# Closure time of a via with a conserved surface accelerator

## Problem

Copper grows by chemical vapour deposition on the wall of a cylindrical via of initial diameter $2r_0=$ 200 nm. Adsorbed iodine accelerates the growth and stays on the advancing surface. The wall moves along its normal, into the void, with the speed

$$R=v_0+v_1\theta . \tag{1}$$

The coverage $\theta$ is the number of iodine atoms per unit area divided by its saturation value $\Gamma_s$. Take the assumed values $v_0=$ 0.1 nm/s and $v_1=$ 2 nm/s, and an assumed initial coverage $\theta_0=$ 0.1. All numerical results are those of the model with these parameters.

**(a)** Replace the cross-section by the smallest closed figure made of flat walls, and reduce its motion to one equation.

**(b)** Find the time at which the figure has shrunk to a fraction $x$ of its initial size, and state the range of validity.

**(c)** Find the thickness deposited on each wall.

**(d)** Compare the result with that for the cylindrical via.

**(e)** Continue the solution through saturation to closure.

**(f)** Find the limits of weak and strong acceleration, and bound the closure time.

**(g)** Evaluate the results.

## Premises and conventions

1. The cross-section does not depend on depth. The bottom and the mouth of the via are not part of the model, and amounts of iodine and copper are counted per unit length of the axis.
2. The coefficients $v_0$ and $v_1$ are positive and are the same at all places and times. The initial coverage obeys $0<\theta_0<1$.
3. While $\theta<1$, iodine is neither buried nor desorbed, and none arrives from the gas.
4. In a model with flat walls, each wall stays flat and ends where it meets its neighbours. Its iodine is spread uniformly over it, and none passes round a corner to another wall.
5. In the cylindrical via the initial coverage is uniform, and the iodine moves with the surface along the normal.

The symbol $r$ denotes the radius of the circle inscribed in the void, which for the cylinder is the radius of the void itself. The size variable is $x=r/r_0$. It equals 1 at $t=0$ and 0 at closure.

## Solution

### (a) The three-wall model

Two straight lines cannot enclose a finite region, and three can. The smallest closed model is therefore a triangle. We take a triangle of any shape circumscribed about the circle of radius $r_0$, and allow its walls $i=1,2,3$ to start with different coverages $\theta_{i0}<1$.

Put the origin at the initial centre of the inscribed circle. Let $\mathbf n_i$ be the unit normal of wall $i$, pointing from the void into the copper, and let $L_i$ be the length of that wall. The void is the set of points $\mathbf y$ with $\mathbf n_i\cdot\mathbf y<p_i$ for all three walls, where $p_i$ is the signed distance of wall $i$ from the origin. Equation (1) gives three equations of motion,

$$\frac{dp_i}{dt}=-R_i=-(v_0+v_1\theta_i),\qquad p_i(0)=r_0 . \tag{2}$$

They are coupled, because the coverage of a wall depends on its length, and its length depends on the positions of all three walls.

**Shape.** Each wall moves parallel to itself, so the three angles are fixed. A triangle with fixed angles stays similar to itself, even when its walls move at different speeds. All its lengths therefore scale with the inscribed radius. With $P=L_1+L_2+L_3$ the perimeter, and a subscript 0 for initial values,

$$L_i=xL_{i0},\qquad P=xP_0 ,$$

and the weights $w_i=L_i/P$ are constants whose sum is 1.

**Coverage.** Wall $i$ carries $\Gamma_s\theta_iL_i$ iodine atoms per unit length of the axis. By premises 3 and 4 this number is constant, so

$$\theta_i=\frac{\theta_{i0}}{x}. \tag{3}$$

Define the initial coverage of the triangle as the mean weighted by length, $\theta_0=\sum_iw_i\theta_{i0}$. The mean coverage at any later time is then

$$\theta=\sum_iw_i\theta_i=\frac{\theta_0}{x}=\theta_0\frac{r_0}{r}. \tag{4}$$

**Size.** Let $\mathbf c$ be the centre of the inscribed circle. It lies at the distance $r$ from each wall, which means

$$p_i=r+\mathbf n_i\cdot\mathbf c . \tag{5}$$

The three coordinates $p_i$ are thus equivalent to one size coordinate $r$ and two translation coordinates, the components of $\mathbf c$. The three edge vectors of a triangle, taken in order round it, add up to zero. Turning each through a right angle gives $\sum_iL_i\mathbf n_i=0$, and hence $\sum_iw_i\mathbf n_i=0$. Multiplying (5) by $w_i$ and summing removes the translation:

$$r=\sum_iw_ip_i .$$

Differentiate this relation and insert (2) and (4):

$$\frac{dr}{dt}=-\sum_iw_iR_i=-\left(v_0+v_1\theta_0\frac{r_0}{r}\right).$$

Introduce a time scale and a dimensionless strength of the accelerator,

$$\tau=\frac{r_0}{v_0},\qquad b=\frac{v_1\theta_0}{v_0}.$$

Here $\tau$ is the closure time without iodine, and $b$ is the initial ratio of the catalysed to the uncatalysed term in the mean growth speed. The equation for the size becomes

$$\boxed{\;\tau\frac{dx}{dt}=-\frac{x+b}{x}\;},\qquad x(0)=1 . \tag{6}$$

The angles of the triangle and the division of the iodine among its walls enter (6) through the single number $\theta_0$.

### (b) Time to reach a given size

The right side of (6) is negative for $x>0$, so $x$ falls monotonically and can serve as the independent variable. Separating the variables gives

$$\frac{t}{\tau}=\int_x^1\frac{y\,dy}{y+b}=\int_x^1\left(1-\frac{b}{y+b}\right)dy .$$

The integral is elementary:

$$\boxed{\;t(x)=\frac{r_0}{v_0}\left[1-x-b\ln\frac{1+b}{x+b}\right]\;} \tag{7}$$

At $x=1$ the bracket vanishes, as the initial condition requires. Its derivative there is $-1/(1+b)$, which corresponds to the initial speed $v_0(1+b)=v_0+v_1\theta_0$.

The derivation used the conservation law (3), which holds until a wall saturates. Wall $i$ reaches $\theta_i=1$ at $x=\theta_{i0}$, so the wall with the largest initial coverage saturates first. Equation (7) is therefore valid for

$$\max_i\theta_{i0}\le x\le1 . \tag{8}$$

For equal initial coverages this range is $\theta_0\le x\le1$. An unequal division of the same amount of iodine has $\max_i\theta_{i0}>\theta_0$. It leaves the function $t(x)$ unchanged and shortens the range in which that function applies.

### (c) Thickness on each wall

The thickness deposited on wall $i$ is $s_i=r_0-p_i$. From (2) and (3),

$$s_i=v_0t+v_1\theta_{i0}\int_0^t\frac{dt'}{x(t')} .$$

Equation (6) gives $dt/x=-\tau\,dx/(x+b)$, so the remaining integral equals $\tau\Lambda$, with

$$\Lambda=\ln\frac{1+b}{x+b}.$$

Write $b_i=v_1\theta_{i0}/v_0$, so that $\sum_iw_ib_i=b$. Then

$$s_i=v_0t+r_0b_i\Lambda=r_0\left[1-x+(b_i-b)\Lambda\right], \tag{9}$$

where the second form follows by inserting (7). Equations (3), (7) and (9) solve the three-wall model in closed form, with $x$ as the parameter.

The weighted mean of (9) is

$$r_0(1-x)=v_0t+r_0b\Lambda . \tag{10}$$

This identifies the terms of (7). The inscribed radius has decreased by $r_0(1-x)$. The catalysed growth has supplied the part $r_0b\Lambda$ of this decrease, and the uncatalysed growth has supplied the remainder, $v_0t$.

The translation follows from (5) and (9):

$$\mathbf n_i\cdot\mathbf c=p_i-r=-r_0(b_i-b)\Lambda .$$

For equal coverages all three projections vanish and the centre stays at the origin. Otherwise the centre moves away from the initial position of a wall whose coverage exceeds the mean.

For an equilateral triangle $w_i=1/3$ and $\sum_i\mathbf n_i=0$. Its normals also obey $\sum_i\mathbf n_i(\mathbf n_i\cdot\mathbf c)=\tfrac32\mathbf c$. Multiplying the last displayed equation by $\mathbf n_i$ and summing gives

$$\mathbf c=-\frac23\,r_0\Lambda\sum_ib_i\mathbf n_i . \tag{11}$$

### (d) Comparison with the cylindrical via

In the cylinder a uniform coverage gives a uniform speed, so the cross-section stays circular and each surface point moves along a radius. A surface element between two radii separated by the angle $d\varphi$ has the length $r\,d\varphi$ and carries the constant amount of iodine $\Gamma_s\theta r\,d\varphi$. Consequently

$$\theta=\theta_0\frac{r_0}{r},\qquad \frac{dr}{dt}=-\left(v_0+v_1\theta_0\frac{r_0}{r}\right).$$

These are equations (4) and (6) of the three-wall model, with the same initial condition. The general statement follows: **under premises 1 to 3 and 5, a cylindrical via reaches $x=r/r_0$ at the time (7), for $\theta_0\le x\le1$, that is, until $\theta=1$.** The triangle with the same inscribed radius and with the coverage $\theta_0$ on each wall has the same $t(x)$ and the same range.

A regular polygon with $n\ge3$ equally covered walls gives this result too. By symmetry it stays regular, and each wall has the length $2r\tan(\pi/n)$. The factor $2\tan(\pi/n)$ cancels from the ratio of initial to present length, so again $\theta=\theta_0/x$. The function $t(x)$ is thus independent of $n$, from the triangle to the circle.

A balance of the deposited copper shows the common origin of these results. Let $A$ be the area of the void. It decreases at the rate given by the integral of the growth speed along the perimeter, with $d\ell$ the element of length:

$$-\frac{dA}{dt}=\oint R\,d\ell=v_0P+v_1\oint\theta\,d\ell=v_0P+v_1\theta_0P_0 . \tag{12}$$

The last step uses the conservation of iodine. Because (1) is linear in $\theta$, the catalysed term fills area at the constant rate $v_1\theta_0P_0$, however the iodine is distributed.

A polygon whose walls all touch the inscribed circle can be cut into triangles of height $r$ with a common apex at the centre. Its area is therefore $A=Pr/2$, and the circle obeys the same relation. Each of the figures considered stays similar to itself, so $P=xP_0$ and $A=P_0r_0x^2/2$. Equation (12) becomes

$$-P_0r_0\,x\frac{dx}{dt}=P_0\,(v_0x+v_1\theta_0).$$

The initial perimeter cancels, and (6) remains.

At equal $r_0$ the equilateral triangle has $P_0=6\sqrt3\,r_0$ and the circle has $P_0=2\pi r_0$. The triangle has more area to fill, more wall and more iodine, each by the same factor $3\sqrt3/\pi$. This common factor drops out of the time.

### (e) Saturation and closure

From here to the end of part (f), take the cylinder or a polygon above with equal coverages. The surface saturates at $x=\theta_0$, where the radius is $r_s=\theta_0r_0$. By (7) this happens at

$$t_s=\tau\left[1-\theta_0-b\ln\frac{1+b}{\theta_0+b}\right]. \tag{13}$$

For smaller $x$, equation (4) would require $\theta>1$, so a further premise is needed. We assume that the coverage then stays at 1, and that the excess iodine leaves the surface without changing $v_0$ or $v_1$.

The speed is then the constant $v_0+v_1$. This equals the speed reached at the end of the first stage, so $dr/dt$ is continuous. The remaining radius closes in the time

$$\frac{r_s}{v_0+v_1}=\tau\,\frac{\theta_0^2}{\theta_0+b},$$

where $v_1/v_0=b/\theta_0$ has been used. The closure time is

$$\boxed{\;t_c=\frac{r_0}{v_0}\left[1-\theta_0-b\ln\frac{1+b}{\theta_0+b}+\frac{\theta_0^2}{\theta_0+b}\right]\;} \tag{14}$$

The bracket does not contain $r_0$. At fixed $v_0$, $v_1$ and $\theta_0$, the closure time is therefore proportional to the diameter of the via.

Setting $x=0$ in (7), outside its range, would give instead

$$t_*=\tau\left[1-b\ln\left(1+\frac1b\right)\right].$$

The two expressions share the first stage and differ on the interval $0<x<\theta_0$:

$$t_c-t_*=\tau\int_0^{\theta_0}\left(\frac{\theta_0}{\theta_0+b}-\frac{y}{y+b}\right)dy=\tau b\left[\ln\left(1+\frac{\theta_0}{b}\right)-\frac{\theta_0}{\theta_0+b}\right]. \tag{15}$$

The function $y/(y+b)$ increases with $y$, so the integrand is positive. Hence $t_*<t_c$: ignoring saturation underestimates the closure time by the amount (15).

### (f) Limits and bounds

**Weak acceleration.** For $b\to0$ at fixed $x>0$, the product $b\Lambda$ tends to zero. Equation (7) becomes $t=\tau(1-x)$, and the radius falls linearly in time at the speed $v_0$.

**Strong acceleration.** Let $v_0\to0$ at fixed $v_1\theta_0$, so that $b\to\infty$. The logarithm has the expansion

$$\Lambda=\frac{1-x}{b}-\frac{1-x^2}{2b^2}+O(b^{-3}).$$

Its first term cancels $1-x$ in (7). With $\tau/b=r_0/(v_1\theta_0)$ the limit is

$$t=\frac{r_0\,(1-x^2)}{2v_1\theta_0}.$$

Now the area of the void falls linearly in time, in agreement with (12) for $v_0=0$.

**Comparison with a plane surface.** A plane surface keeps its area as it advances. It therefore keeps the coverage $\theta_0$ and the speed $v_0(1+b)$. Two unbounded parallel walls a distance $2r_0$ apart reach the fraction $x$ of their initial separation at the time $\tau(1-x)/(1+b)$, and they meet at

$$t_p=\frac{\tau}{1+b}.$$

The ratio $t_c/t_p$ measures the effect of concentrating the iodine on a shrinking wall. It also gives the thickness $h_f$ that grows on a plane surface, with the same $v_0$, $v_1$ and $\theta_0$, while the via closes:

$$h_f=v_0(1+b)\,t_c=r_0\,\frac{t_c}{t_p}.$$

To bound this ratio, put $m=\max(x,\theta_0)$. In both stages the coverage is $\theta_0/m$ and the speed is $v_0(m+b)/m$, so

$$\frac{t_c}{t_p}=\int_0^1\frac{(1+b)\,m}{m+b}\,dx .$$

For $m<1$ the integrand is less than 1, because $bm<b$. It is greater than $m$, because $1+b>m+b$. The integral of $m$ is $\theta_0^2+(1-\theta_0^2)/2=(1+\theta_0^2)/2$. Therefore

$$\boxed{\;\frac{1+\theta_0^2}{2}<\frac{t_c}{t_p}=\frac{h_f}{r_0}<1\;} \tag{16}$$

At fixed $\theta_0$, the upper bound is approached for $b\to0$ and the lower bound for $b\to\infty$. Under the stated premises, concentrating the iodine shortens the closure time relative to that of parallel walls, but by less than a factor of 2.

The bounds (16) are compared in the figure with the ratio $t_c/t_p$ obtained from (14), plotted against $b$ at the fixed initial coverage $\theta_0=$ 0.1. The ratio falls monotonically from 1 at weak acceleration towards 0.505 at strong acceleration. At the value $b=$ 2.0 of the problem it is 0.574, already much nearer to the lower bound than to the upper one.

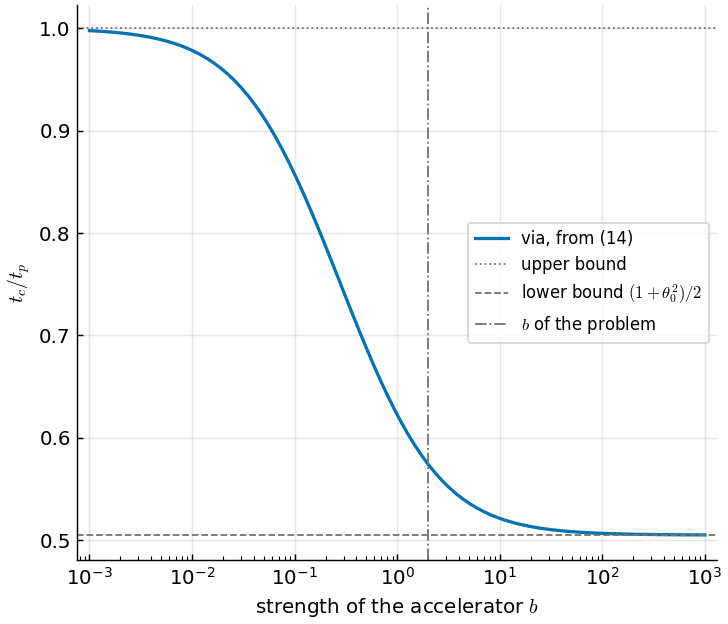

### (g) Numerical values

The data give $r_0=$ 100 nm, $\tau=$ 1000 s and $b=$ 2.0. The initial growth speed is 0.300 nm/s.

**Equal coverages.** The table follows from (1), (4) and (7) and applies to the triangle and the cylinder alike. Its last column is the time at which the parallel walls reach the same $x$.

| $x$ | $r$ (nm) | $\theta$ | $R$ (nm/s) | $t$ (s) | parallel walls (s) |
|---|---|---|---|---|---|
| 1 | 100 | 0.100 | 0.300 | 0 | 0 |
| 0.8 | 80 | 0.125 | 0.350 | 62.0 | 66.7 |
| 0.6 | 60 | 0.167 | 0.433 | 113.8 | 133.3 |
| 0.4 | 40 | 0.250 | 0.600 | 153.7 | 200.0 |
| 0.2 | 20 | 0.500 | 1.100 | 179.7 | 266.7 |
| 0.1 | 10 | 1 | 2.100 | 186.7 | 300.0 |

The last row is the saturation point, with the time $t_s$ of (13). The wall has then advanced by 90.0 nm. By (10), the catalysed growth has supplied 71.3 nm of this and the uncatalysed growth 18.7 nm.

The saturated stage lasts 4.76 s, and (14) gives the closure time

$t_c=$ **191.4 s**.

The extrapolation of (7) to $x=0$ gives $t_*=$ 189.1 s. By (15) it falls short by 2.3 s, which is 1.2 % of $t_c$.

The parallel walls meet at $t_p=$ 333.3 s, so $t_c/t_p=$ 0.574. This lies between the bounds (16), which are 0.505 and 1. A plane surface gains $h_f=$ 57.4 nm of copper while the via wall advances by 100 nm.

The terms of the balance (12) for the two shapes are as follows.

| Quantity | Equilateral triangle | Circle |
|---|---|---|
| Initial perimeter $P_0$ (nm) | 1039 | 628 |
| Initial area $P_0r_0/2$ (nm²) | 5.20 × 10⁴ | 3.14 × 10⁴ |
| Initial uncatalysed rate $v_0P_0$ (nm²/s) | 103.9 | 62.8 |
| Catalysed rate $v_1\theta_0P_0$ before saturation (nm²/s) | 207.8 | 125.7 |

In each row the entries stand in the ratio $3\sqrt3/\pi=$ 1.65, so both shapes lose the same fraction of their area in the same time.

**Unequal coverages.** Take the equilateral triangle with the assumed initial coverages $\theta_{10}=$ 0.2 and $\theta_{20}=\theta_{30}=$ 0.05. Their mean is the same $\theta_0$ as before, so $b$ is unchanged, while $b_1=$ 4.0 and $b_2=b_3=$ 1.0.

By (8), the solution holds down to $x=$ 0.2, where wall 1 saturates and the other two walls have the coverage 0.25. There $\Lambda=$ 0.310, and (9) gives $s_1=$ 142.0 nm and $s_2=s_3=$ 49.0 nm. The mean of the three thicknesses is 80.0 nm, equal to $r_0(1-x)$ as (10) requires.

Since $\mathbf n_2+\mathbf n_3=-\mathbf n_1$, equation (11) reduces to $\mathbf c=-\tfrac23r_0\Lambda(b_1-b_2)\,\mathbf n_1$. The centre of the void has moved by 62.0 nm in the direction of $-\mathbf n_1$. The displaced triangle reaches the inscribed radius 20 nm at $t=$ 179.7 s, the same time at which the uniformly covered cylinder reaches that radius.